The incremental-charge centroid theorem for semiconductor capacitance

1. Premises and conventions

The stack is planar and all quantities depend on the depth x. The semiconductor fills x > 0 and meets the gate dielectric at x = 0. Units are SI; integrated charges and capacitances are per unit area. The elementary charge is q > 0, the electrostatic potential is ψ, the field is F = −dψ/dx, and the surface potential is ψ_s = ψ(0). An electron has potential energy −qψ.

P1. The semiconductor has a permittivity ε independent of position and bias, so that ε dF/dx = ρ. The density ρ is the total charge not already described by ε: electrons, holes, ionised dopants and traps. A sheet of charge on the interface is counted in ρ. Integrals from 0 therefore start just on the dielectric side, where the displacement is D₀.

P2. The bulk is grounded and field-free: ψ → 0 and xF → 0 as x → ∞. The integrals of |ρ| and x|ρ| converge.

P3. The state depends differentiably on the bias, and δ denotes the first-order change caused by a small change of bias. The increments also obey P2, and the net incremental charge is not zero. A population that does not follow the bias contributes nothing to δρ.

The semiconductor charge and the differential capacitance are defined by

Q_s = ∫₀^∞ ρ dx,   C_s = −δQ_s/δψ_s.

The minus sign makes C_s positive when a rise of ψ_s draws negative charge into the semiconductor. Integrals without limits run from 0 to ∞.

2. Derivation

Step 1: zeroth moment. Integrate P1 from the interface to a depth L:

εF(L) − D₀ = ∫₀^L ρ dx.   (1)

For L → ∞, P2 gives D₀ = −Q_s.

Step 2: first moment. The product rule and P1 give

d(xF)/dx = F + xρ/ε.

Integrate from 0 to L. The product xF vanishes at x = 0, and the integral of F is ψ_s − ψ(L). Hence

ψ_s − ψ(L) = L F(L) − (1/ε) ∫₀^L xρ dx.   (2)

An interface sheet has zero lever arm. It enters (1) and drops out of (2).

Step 3: field-free bulk. Let L → ∞. By P2 both ψ(L) and L F(L) vanish:

ψ_s = −(1/ε) ∫ xρ dx.   (3)

Step 4: variation. Equation (3) is linear in ρ, and neither ε nor the origin moves with bias. By P3,

δψ_s = −(1/ε) ∫ x δρ dx,   δQ_s = ∫ δρ dx.   (4)

Step 5: ratio. Insert (4) in 1/C_s = −δψ_s/δQ_s. The two minus signs cancel:

1/C_s = x_c/ε,   x_c = ∫ x δρ dx / ∫ δρ dx.   (5)

This is the theorem. The semiconductor acts as a parallel-plate capacitor of permittivity ε whose thickness x_c is the centroid of the total incremental charge, measured from the interface.

No relation between ρ and ψ was used. Statistics and quantisation determine the function δρ(x), and through it x_c; they leave the form of (5) unchanged. The range of validity is P1 to P3.

3. Two consequences

Static and incremental centroids. For Q_s ≠ 0 define the static centroid x̄ = ∫ xρ dx / Q_s. Equation (3) reads ψ_s = −Q_s x̄/ε. Differentiate with respect to Q_s and compare with (5):

x_c = x̄ + Q_s dx̄/dQ_s.   (6)

So ε/x̄ is the ratio −Q_s/ψ_s, while ε/x_c is the slope −dQ_s/dψ_s. They differ when the charge distribution shifts as it grows.

For an abrupt depletion layer with acceptor density N_A, take ρ = −qN_A for 0 < x < W and zero beyond. Then Q_s = −qN_A W and x̄ = W/2. Since x̄ is proportional to Q_s, (6) gives x_c = W: the increment is a sheet at the depletion edge. From (3),

W = √(2εψ_s/(qN_A)).   (7)

Several populations. Split δρ into parts with charges δQ_k ≠ 0 and centroids x_k. Both integrals in (5) are additive, so

x_c = Σ x_k δQ_k / Σ δQ_k.   (8)

Take interface traps with δQ_it = −C_it δψ_s at x = 0, and a space charge with δQ_d = −C_d δψ_s and centroid x_d. Applying (5) to the space charge by itself gives C_d = ε/x_d. Then (8) gives x_c = x_d C_d/(C_d + C_it), that is, C_s = C_d + C_it. Responding traps add a parallel capacitance by pulling the centroid towards the interface.

4. The whole stack, electrode included

Add three premises. The dielectric occupies −t < x < 0 and consists of layers of thickness t_k and permittivity ε_k, whose charges and interface dipoles do not change with bias. The gate occupies x < −t, has a constant background permittivity ε_m and is field-free in its interior, in the sense of P2. The interiors of gate and semiconductor are each neutral and in equilibrium.

Write ε(x) for the local permittivity and D = ε(x)F for the displacement, so that dD/dx = ρ throughout. Define the electrical depth

s(x) = ∫₀^x dx′/ε(x′).

Since D ds/dx = F, the product rule gives d(sD)/dx = F + sρ. Integrate over the whole axis, at both ends of which sD vanishes:

ψ(−∞) − ψ(∞) = −∫ sρ dx   (whole axis).   (9)

Integrating dD/dx = ρ in the same way shows that the stack is neutral. The gate increment is therefore δQ_G = −δQ_s.

The gate voltage V_G is the electrochemical potential of electrons in the bulk minus that in the gate, divided by q. Each electrochemical potential is a chemical part minus qψ. In a neutral interior the carrier densities are fixed by composition and temperature, so the chemical part does not change with bias. Thus δV_G equals the variation of the left side of (9). Work functions and fixed dipoles offset V_G by a constant and drop out.

Let the incremental gate charge have its centroid a distance λ_m inside the electrode. Its mean electrical depth is −1/C_ox − λ_m/ε_m, where 1/C_ox = Σ t_k/ε_k. The mean electrical depth of the semiconductor increment is x_c/ε. The variation of (9) becomes

δV_G = δQ_G (1/C_ox + λ_m/ε_m) − δQ_s x_c/ε.

With C_G = δQ_G/δV_G,

1/C_G = λ_m/ε_m + 1/C_ox + x_c/ε.   (10)

The electrode correction is a centroid term of the same kind as the semiconductor term, and these three terms exhaust 1/C_G.

5. How statistics enters

Take a homogeneous semiconductor in equilibrium, without interface charge, whose charge density is a local function of the potential: ρ = R(ψ), with R(0) = 0 and dR/dψ < 0. Multiply P1 by F and integrate from the bulk:

εF²/2 = −∫₀^ψ R(ψ′) dψ′.   (11)

The right side is positive for ψ ≠ 0. So ψ decays monotonically to zero and F has the sign of ψ. The slope dψ/dx is then a function of ψ with no explicit dependence on x, and all profiles with the same sign of ψ_s are translates of one curve.

A change of bias therefore shifts the profile rigidly by some distance δb, and δρ = −δb dρ/dx. Integrate, by parts in the second case:

∫ δρ dx = δb ρ(0),   ∫ x δρ dx = δb Q_s.

Here ρ(0) is the volume density just inside the semiconductor. For ψ_s ≠ 0, (5) gives

x_c = Q_s/ρ(0).   (12)

Flat band. At ψ_s = 0 the linearised Poisson equation is d²δψ/dx² = δψ/L₀², with L₀² = −ε/R′(0) and R′ = dR/dψ. Then δρ ∝ exp(−x/L₀), whose centroid is x_c = L₀.

Put u = qψ/(k_B T), with T the temperature. For fully ionised acceptors and holes in a parabolic band of effective density of states N_v, with electrons omitted, the hole density is p = N_v ℱ_{1/2}(η − u). Here η = (E_v − E_F)/(k_B T) is set by the bulk valence-band edge E_v and the Fermi level E_F. The Fermi–Dirac integrals are normalised so that dℱ_j/dη = ℱ_{j−1} and ℱ_j → exp(η) for η → −∞. Differentiating R = q(p − N_A) gives

L₀² = L_D² ℱ_{1/2}(η)/ℱ_{−1/2}(η),   L_D = √(εk_B T/(q²p₀)),

where p₀ is the bulk hole density. The statistics appears as the decay length of the incremental charge.

Depletion with Boltzmann statistics. Keep both carriers, with bulk densities p₀ and n₀ = r p₀. Neutrality requires p₀ − n₀ = N_A, and

R = −qp₀ [1 − exp(−u) + r(exp(u) − 1)].

Define G(u) = u − 1 + exp(−u). The integral in (11) gives εF²/2 = p₀k_B T [G(u) + rG(−u)]. For a surface value u_s > 0, Q_s = −εF(0) becomes

Q_s = −qp₀L_D √(2[G(u_s) + rG(−u_s)]),   (13)

and (12) gives

x_c = L_D √(2[G(u_s) + rG(−u_s)]) / [1 − exp(−u_s) + r(exp(u_s) − 1)].   (14)

Differentiating (13) with respect to ψ_s gives −dQ_s/dψ_s = ε/x_c with this same x_c, as (5) requires. For r = 0, x_c tends to L_D as u_s → 0. For r = 0 and with exp(−u_s) dropped, x_c = L_D √(2(u_s − 1)), which is (7) with ψ_s lowered by k_B T/q.

6. How quantisation enters

Let electrons occupy subbands of an effective-mass Hamiltonian with potential energy −qψ and a hard wall at x = 0. Subband i has energy E_i, a real normalised envelope φ_i(x) and a constant density of states g_i per unit area and energy. Levels within one valley are non-degenerate. The electrons are in equilibrium with the grounded bulk, so E_F is fixed. Their charge density is −q Σ N_i φ_i², with

N_i = g_i k_B T ln[1 + exp((E_F − E_i)/(k_B T))].

Write x_ij = ∫ φ_i x φ_j dx and δψ_ij = ∫ φ_i δψ φ_j dx, where δψ is the self-consistent increment. First-order perturbation theory gives

δE_i = −q δψ_ii,   δφ_i = q Σ_{j≠i} φ_j δψ_ij/(E_j − E_i),

the sum running over all other states of the same valley. Now dN_i/dE_i = −g_i f_i, with f_i the Fermi function at E_i, and δx_ii = 2 ∫ x φ_i δφ_i dx. Hence

δN_i = q g_i f_i δψ_ii,   δx_ii = 2q Σ_{j≠i} x_ij δψ_ij/(E_j − E_i).

Let all remaining charge contribute an increment δQ_r with first moment δM_r. The envelopes stay normalised, so their deformation changes the first moment and leaves the charge unchanged. Equation (5) becomes

x_c = [δM_r − q Σ (x_ii δN_i + N_i δx_ii)] / [δQ_r − q Σ δN_i].   (15)

The stand-off of the envelopes from the interface enters through x_ii, their deformation through δx_ii, and the density of states and occupation through δN_i.

The density-of-states term made explicit. Model one subband as a sheet at a fixed depth a, with its level following the local potential. Its increment is

δQ₁ = −C_q δψ(a),   C_q = q² g f,

where C_q is the quantum capacitance. Let the remaining increment be a sheet δQ₂ at a depletion edge W > a. Apply (4) with the origin moved to a, where the first sheet has no lever arm: δψ(a) = −δQ₂(W − a)/ε. Therefore

δQ₂ = −C_b δψ(a),   C_b = ε/(W − a).

Insert both sheets in (8):

x_c = (C_q a + C_b W)/(C_q + C_b) = a + C_b(W − a)/(C_q + C_b).

Since C_b(W − a) = ε,

1/C_s = x_c/ε = a/ε + 1/(C_q + C_b).   (16)

Let W → ∞ at fixed C_q. The share of the increment at the depletion edge tends to zero, but its lever arm grows, and their product tends to ε/C_q. So 1/C_s → a/ε + 1/C_q: the series quantum-capacitance term is the first moment of the distant charge. Taking the centroid of the subband charge by itself loses this term. Adding 1/C_q to the full x_c/ε counts it twice.

7. A signal of finite frequency

An alternating current needs a field in a bulk of finite conductivity, so P2 is replaced here by a condition at finite depth. Let the increments be phasors proportional to exp(iωt), with t now the time, and let the field be derivable from ψ. Let the dielectric carry no conduction current. Let the plane x = L lie in neutral bulk, where the conduction current density is δJ = σ δF with conductivity σ. Put τ = ε/σ.

Charge conservation and Gauss's law make the total current δJ + iω δD independent of x. Equate its values in the dielectric and at L:

iω δD₀ = (σ + iωε) δF(L),   so   ε δF(L) = δD₀ iωτ/(1 + iωτ).

Equation (1) then gives δQ_s = −δD₀/(1 + iωτ). Define x_c as in (5), with the phasor δρ and with integrals from 0 to L; it may be complex. Equation (2) gives

δψ_s − δψ(L) = δD₀ (x_c + iωτL)/[ε(1 + iωτ)].

Divide by the current density iω δD₀ to obtain the impedance of unit area:

Z = x_c/(iωε) + (L − x_c)/(σ + iωε).   (17)

The first term is the centroid capacitor of (5). The second is a conducting slab of thickness L − x_c in series with it. For real x_c between 0 and L, the ratio of their magnitudes is

β = ωτ (L − x_c)/[x_c √(1 + ω²τ²)].   (18)

8. Illustration: a Ge MOS capacitor in depletion at 1 MHz

Conditions: p-type Ge with N_A = 10¹⁷ cm⁻³, T = 300 K and ψ_s = 0.15 V, with a back contact at L = 0.1 mm. Compiled room-temperature values: static relative permittivity 16.2 (Ioffe Institute) and band gap E_g = 0.66 eV (Wing 2021).

Model premises: the static permittivity applies at the signal frequency; the acceptors are fully ionised; there are no interface traps; the holes obey local Boltzmann statistics and follow the signal in equilibrium. Electrons are first omitted, so r = 0 and p₀ = N_A.

Semiconductor. The reduced surface potential is u_s = 5.80 and the Debye length is L_D = 15.2 nm. Equations (13), (14) and (5) give

Q_s = −75.6 nC/cm²,   x_c = 47.3 nm,   C_s = 303 nF/cm².

The static centroid, from (3), is x̄ = −εψ_s/Q_s = 28.5 nm. Using it in place of x_c would overstate C_s by a factor of 1.66. The abrupt-edge width (7) is W = 51.8 nm, which exceeds x_c by 9.6 %. The thermal spread of the hole distribution that causes this difference is contained in x_c.

Electrons. Assume a geometric mean of the band-edge densities of states N* = 10¹⁹ cm⁻³. The model's intrinsic density is n_i = N* exp(−E_g/(2k_B T)) = 2.9 × 10¹³ cm⁻³. With n₀p₀ = n_i², the surface ratio of electrons to holes is r exp(2u_s) = 0.0090, so the surface is depleted and not inverted. Letting the electrons follow the signal fully, by (14) with r ≠ 0, lowers x_c by a fraction 2.4 × 10⁻⁵.

At higher bias the centroid with responding electrons passes through a maximum and falls steeply towards the interface around ψ_s = 0.42 V, where the surface electron density reaches p₀. The plot shows x_c from (14) against ψ_s, with and without electrons, at N_A = 10¹⁷ cm⁻³ and T = 300 K, together with the width W of (7) and the static centroid x̄ for r = 0. Without electrons, x_c starts from L_D at flat band and runs just below W in depletion, while x̄ starts from the same value and falls increasingly short of x_c.

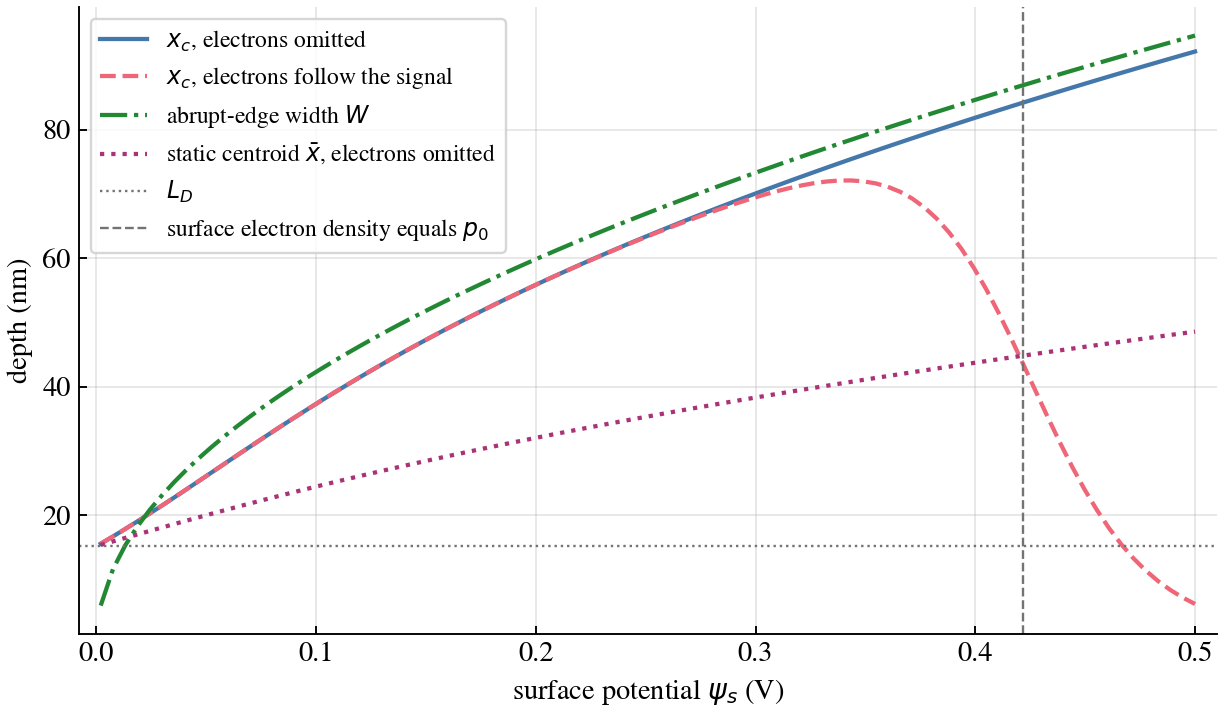

Stack. Assume an interface layer of thickness 1 nm and relative permittivity 6, under a high-permittivity layer of thickness 4 nm and relative permittivity 20. Assume an electrode with λ_m = 0.05 nm and ε_m = ε₀, the vacuum permittivity. For this model C_ox = 2410 nF/cm², and (10) gives

C_G = 265 nF/cm².

The semiconductor centroid supplies 87.5 % of 1/C_G, the dielectric 11.0 % and the electrode 1.5 %.

Bulk field. Assume a hole mobility μ_p = 1000 cm²/(V s), so that σ = qN_A μ_p. At 1 MHz the model has ωτ = 5.6 × 10⁻⁷, and (18) gives β = 0.0012. The slab term in (17) is thus less than a hundredth of the centroid term, whose capacitance is ε/x_c = 303 nF/cm².